\section{Stepped-impedance half-wave resonator: how the first spurious resonance responds to a change}

\subsection{Question}

An open-ended resonator is laid out as thin-film microstrip in a CMOS back-end. Its centre section has characteristic impedance $Z_1$ and electrical length $2\theta$. Each of its two end sections has impedance $Z_2$ and electrical length $\theta$. The impedance ratio is $K=Z_2/Z_1=0.5$, and the fundamental resonance lies at $f_0=60$~GHz. The next resonance, at $f_s$, is the first spurious one.

One thing is now changed at a time, starting from this design. What happens to $f_0$, to $f_s$ and to the ratio $r=f_s/f_0$?

\begin{enumerate}
\item The resonator is redesigned for $K=0.3$, with new section lengths that keep $f_0$.
\item The end strips are widened so that $Z_2$ falls by 10\,\%, with all lengths kept.
\item The two strip widths are exchanged, with all lengths kept.
\item The permittivity of the dielectric rises by 5\,\%.
\item Each end section is made 6\,\% longer.
\item A capacitor of 2~fF is connected from the middle of the resonator to ground.
\end{enumerate}

For each change, find the sign by reasoning first, then calculate the size.

\subsection{Model and conventions}

The strip lies inside one uniform, lossless dielectric above a perfectly conducting ground plane, and the strip itself conducts perfectly. The relative permittivity has the assumed value $\varepsilon_r=4$, and the centre impedance the assumed value $Z_1=70~\Omega$. The lines carry TEM waves, so both sections have the phase velocity $v=c/\sqrt{\varepsilon_r}$ whatever their width. Open ends and width steps add no reactance of their own.

Phasors are peak amplitudes with time factor $e^{j\omega t}$. The coordinate $x$ starts at the middle of the resonator, and current is positive towards larger $x$. Half the centre section has length $\ell$, and so has each end section. The electrical length is $\theta=2\pi f\ell/v$, proportional to frequency.

\subsection{The two families of modes}

The structure is symmetric about $x=0$, so its modes can be chosen with odd or even voltage. The right half then suffices. For later use, let the inner half-section have electrical length $\theta_1$ and the end section $\theta_2$.

In the end section the current vanishes at the open end. The voltage is therefore $A\cos\theta'$, where $\theta'$ is the electrical distance from that end, and the current is $j(A/Z_2)\sin\theta'$.

For an odd mode the inner voltage is $B\sin\beta x$, with $\beta=\omega/v$, and the inner current is $j(B/Z_1)\cos\beta x$. Continuity of voltage and current at the step gives
\begin{equation}
B\sin\theta_1=A\cos\theta_2,\qquad
\frac{B}{Z_1}\cos\theta_1=\frac{A}{Z_2}\sin\theta_2 .
\label{eq:oddmatch}
\end{equation}
A solution with nonzero amplitudes requires
\begin{equation}
P\equiv K\cos\theta_1\cos\theta_2-\sin\theta_1\sin\theta_2=0 .
\label{eq:odd}
\end{equation}

For an even mode the inner voltage is $B\cos\beta x$ and the inner current is $-j(B/Z_1)\sin\beta x$. Continuity now gives
\begin{equation}
B\cos\theta_1=A\cos\theta_2,\qquad
-\frac{B}{Z_1}\sin\theta_1=\frac{A}{Z_2}\sin\theta_2 ,
\label{eq:evenmatch}
\end{equation}
and hence
\begin{equation}
Q\equiv K\sin\theta_1\cos\theta_2+\cos\theta_1\sin\theta_2=0 .
\label{eq:even}
\end{equation}

\subsection{Result for equal electrical lengths}

With $\theta_1=\theta_2=\theta$, equation~\eqref{eq:odd} becomes $\tan^2\theta=K$. Its lowest solution is
\begin{equation}
\theta_0=\arctan\sqrt K ,
\label{eq:theta0}
\end{equation}
and its next one is $\pi-\theta_0$. Equation~\eqref{eq:even} becomes $(1+K)\sin\theta\cos\theta=0$, whose lowest nonzero solution is $\theta=\pi/2$. Since $\theta_0<\pi/2<\pi-\theta_0$, the first spurious mode is the even one at $\pi/2$. Frequency is proportional to $\theta$, so
\begin{equation}
r=\frac{f_s}{f_0}=\frac{\pi}{2\arctan\sqrt K},\qquad
f_s=\frac{v}{4\ell}.
\label{eq:ratio}
\end{equation}

For $K=1$ this gives $r=2$, as a uniform half-wave line requires. For the design in question, $\theta_0=0.6155$~rad, $r=2.552$ and $f_s=153.1$~GHz. The section length is $\ell=0.245$~mm.

The second part of \eqref{eq:ratio} does not contain $K$. At $f_s$ both steps are voltage nodes: each end section is a quarter wave long and the centre section is half a wave long. Each section meets its boundary conditions at the same frequency by itself. The impedances enter through the current balance at the step, which fixes the amplitudes as $A=-KB$.

\subsection{A tool for small additions}

Let $C'(x)$ and $L'(x)$ be the capacitance and inductance per length. For a lossless line with open ends, Rayleigh's principle states that
\begin{equation}
\omega^2=\frac{\int |dV/dx|^2/L'\,dx}{\int C'|V|^2\,dx}
\label{eq:rayleigh}
\end{equation}
is stationary when $V$ is the mode voltage. To first order, the old voltage can therefore be used after a small change. A capacitance $\delta C$ added where the voltage is $V_a$ increases the denominator by $\delta C|V_a|^2$.

At resonance the averaged electric and magnetic energies are equal. In a section with standing-wave amplitude $a_i$, the sum $C'|V|^2+L'|I|^2$ has the constant value $C_i'a_i^2$. The denominator is thus half of $\sum_i C_i'a_i^2\ell_i$, where $\ell_i$ are the section lengths, and
\begin{equation}
\frac{\delta f}{f}=-\frac{\delta C\,|V_a|^2}{\sum_i C_i'a_i^2\ell_i}.
\label{eq:perturb}
\end{equation}
Added capacitance lowers a mode in proportion to the squared voltage at its place. At a voltage node it has no first-order effect.

\subsection{Change 1: smaller $K$ at the same $f_0$}

\textbf{Reasoning.} A smaller $K$ lowers $\theta_0$. To keep $f_0$, the sections must be shortened in proportion to $\theta_0$. Shorter sections become a quarter wave long at a higher frequency, so $f_s$ and $r$ rise.

The size follows from the logarithmic slope of \eqref{eq:ratio}:
\begin{equation}
\frac{d\ln r}{d\ln K}=-s,\qquad
s=\frac{\sqrt K}{2(1+K)\arctan\sqrt K}=\frac{\sin2\theta_0}{4\theta_0}.
\label{eq:slope}
\end{equation}
Here $s=0.383$. Holding $s$ constant while $K$ goes from 0.5 to 0.3 predicts $r\approx 3.104$. Since $\sin(2\theta_0)/\theta_0$ grows as $\theta_0$ falls, $s$ grows on the way, and this estimate is too low.

The impedance ratio $K$ is varied in the figure, with the electrical lengths of the sections kept equal; it shows $r$ from \eqref{eq:ratio} and the estimate with $s$ held at its value for $K=0.5$. The exact ratio falls steadily as $K$ rises, and most steeply at small $K$. The estimate touches it at the starting design and lies below it on both sides.

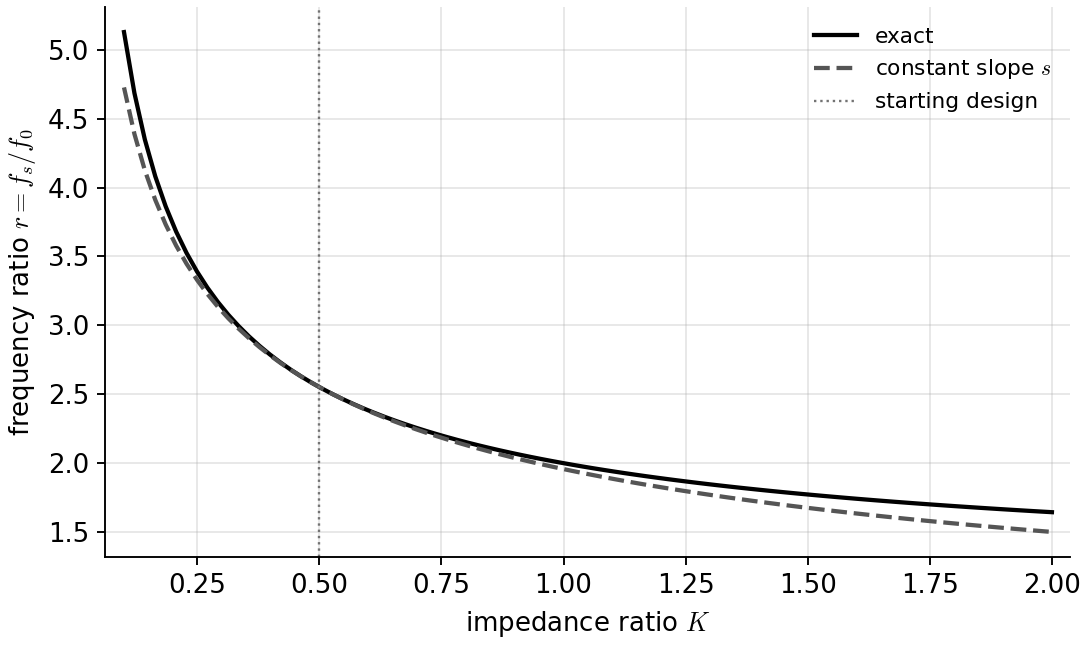

\textbf{Calculation.} Equation~\eqref{eq:ratio} gives $r=3.135$ and $f_s=188.1$~GHz. The section length falls to 0.199~mm. The ratio has risen by 22.8\,\%.

\subsection{Change 2: wider end strips, lengths kept}

\textbf{Reasoning.} Again $K$ falls, but now the lengths are fixed. Then $f_s=v/(4\ell)$ stays where it is. The fundamental must satisfy $\tan^2\theta=K$ with a smaller $K$, so $f_0$ falls. The ratio rises because its denominator has fallen.

With $f_s$ fixed, $d\ln f_0/d\ln K=+s$. A drop of $Z_2$ by 10\,\% should therefore change $f_0$ by about $-3.83\,\%$.

\textbf{Calculation.} The new impedance ratio is $K=0.450$. From \eqref{eq:theta0}, $f_0=57.60$~GHz, a change of $-4.00\,\%$. The spurious mode remains at 153.1~GHz, and $r=2.658$.

Changes 1 and 2 both lower $K$ and both raise $r$. They differ in which frequency moves, and that is decided by whether $f_0$ or $\ell$ is held.

\subsection{Change 3: strip widths exchanged}

\textbf{Reasoning.} The exchange replaces $K$ by $1/K$. The lengths are kept, so $f_s$ stays. The new $K$ is larger than one, so $\theta_0$ exceeds $\pi/4$, $f_0$ rises and $r$ drops below 2.

The size follows from $\arctan\sqrt K+\arctan(1/\sqrt K)=\pi/2$. Divided by $\pi/2$, this reads
\begin{equation}
\frac{1}{r(K)}+\frac{1}{r(1/K)}=1 .
\label{eq:swap}
\end{equation}
The old ratio thus fixes the new one as $r/(r-1)$.

\textbf{Calculation.} Equation~\eqref{eq:swap} gives $r=1.644$. With $f_s$ unchanged, the fundamental moves up to $f_0=93.13$~GHz.

\subsection{Change 4: higher permittivity}

\textbf{Reasoning.} In a uniform dielectric, $C'$ of both sections is multiplied by the same factor, while $L'$ is unchanged. Both impedances fall by the same factor, so $K$ and $r$ stay. The velocity falls, and both resonances move down together. Because $v\propto\varepsilon_r^{-1/2}$, the relative shift is about minus half the relative rise of $\varepsilon_r$, here $-2.50\,\%$.

\textbf{Calculation.} The factor $(1+\delta_\varepsilon)^{-1/2}$, with $\delta_\varepsilon$ the relative rise, gives $f_0=58.55$~GHz and $f_s=149.4$~GHz. Each has changed by $-2.41\,\%$, and $r=2.552$ as before.

\subsection{Change 5: longer end sections}

\textbf{Reasoning.} Let each end section have length $(1+\delta)\ell$. The added piece sits at an open end, where the current vanishes, so to first order it acts as a capacitance $C_2'\delta\ell$ at the voltage $A$. Both modes have nonzero voltage there, and both must fall. The sign for $r$ depends on which falls more.

By \eqref{eq:perturb}, each relative shift is $-\delta$ times the share of stored energy in the end sections. The energy per length is proportional to $A^2/Z_2$ in the ends and to $B^2/Z_1$ in the centre. At $f_0$, equation~\eqref{eq:oddmatch} gives $A^2=KB^2$, so the two densities are equal and the ends hold half the energy. At $f_s$, $A^2=K^2B^2$, so the ends hold the share $K/(1+K)$. Hence
\begin{equation}
\frac{\delta f_0}{f_0}=-\frac{\delta}{2},\qquad
\frac{\delta f_s}{f_s}=-\frac{K\delta}{1+K},\qquad
\frac{\delta r}{r}=\frac{(1-K)\,\delta}{2(1+K)} .
\label{eq:ends}
\end{equation}
For $K<1$ the fundamental falls more, and $r$ rises. For $K>1$ the sign is reversed, and for $K=1$ the first-order effect on $r$ vanishes. The predicted changes are $-3\,\%$ for $f_0$, $-2\,\%$ for $f_s$ and $1\,\%$ for $r$.

\textbf{Calculation.} Set $\theta_2=(1+\delta)\theta_1$ in \eqref{eq:odd} and \eqref{eq:even} and solve for the lowest nonzero $\theta_1$ of each. The results are $f_0=58.26$~GHz and $f_s=150.1$~GHz, changes of $-2.89\,\%$ and $-1.96\,\%$. The ratio becomes $r=2.577$, a change of $0.960\,\%$.

\subsection{Change 6: capacitor at the middle}

\textbf{Reasoning.} The fundamental is odd, so its voltage at the middle is zero. No current flows in the capacitor, and $f_0$ stays for any capacitance $C_m$. The spurious mode is even and has its full inner amplitude $B$ at the middle. It falls, and $r$ falls with it.

For the size, use \eqref{eq:perturb} with $C_1'=1/(Z_1v)$. The sum in the denominator is $2\ell C_1'B^2(1+K)$, and $\ell=v/(4f_s)$, so
\begin{equation}
\frac{\delta f_s}{f_s}=-\frac{2f_sC_mZ_1}{1+K}.
\label{eq:cap}
\end{equation}
This predicts $-2.86\,\%$.

\textbf{Calculation.} By symmetry each half supplies half the capacitor current. The inner voltage of an even mode becomes $B(\cos\beta x-q\sin\beta x)$ with $q=\omega C_mZ_1/2$. Matching at the step as before gives $Q+qP=0$, or for equal lengths
\begin{equation}
(1+K)\sin\theta\cos\theta+q\,(K\cos^2\theta-\sin^2\theta)=0 .
\label{eq:capmode}
\end{equation}
For $0<\theta\le\theta_0$ the first term is positive and the second is not negative, so no even mode lies there. Between $\theta_0$ and $\pi/2$ the equation can be written as
\begin{equation}
q=\frac{(1+K)\tan\theta}{\tan^2\theta-K}.
\end{equation}
The left side rises with frequency, and the right side falls from infinity to zero. There is one crossing, and it is the new first spurious mode.

With $q$ proportional to frequency, the solution is $f_s=148.9$~GHz, a change of $-2.77\,\%$. The fundamental remains at 60~GHz, and $r=2.481$.

\subsection{Summary}

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $f_0$ (GHz) & $f_s$ (GHz) & $r$ \\
\hline
Starting design & 60 & 153.1 & 2.552 \\
1. $K$ lowered, $f_0$ kept & 60 & 188.1 & 3.135 \\
2. $Z_2$ lowered, lengths kept & 57.60 & 153.1 & 2.658 \\
3. Widths exchanged & 93.13 & 153.1 & 1.644 \\
4. Permittivity raised & 58.55 & 149.4 & 2.552 \\
5. Ends lengthened & 58.26 & 150.1 & 2.577 \\
6. Capacitor at the middle & 60 & 148.9 & 2.481 \\
\hline
\end{tabular}
\end{center}

With the lengths and the velocity kept, a change of $K$ moves $f_0$ in the same direction and leaves $f_s$. With the lengths and $K$ kept, a change of the common velocity scales both frequencies together. A small capacitance added at one place lowers each mode, to first order, in proportion to the squared voltage of that mode there.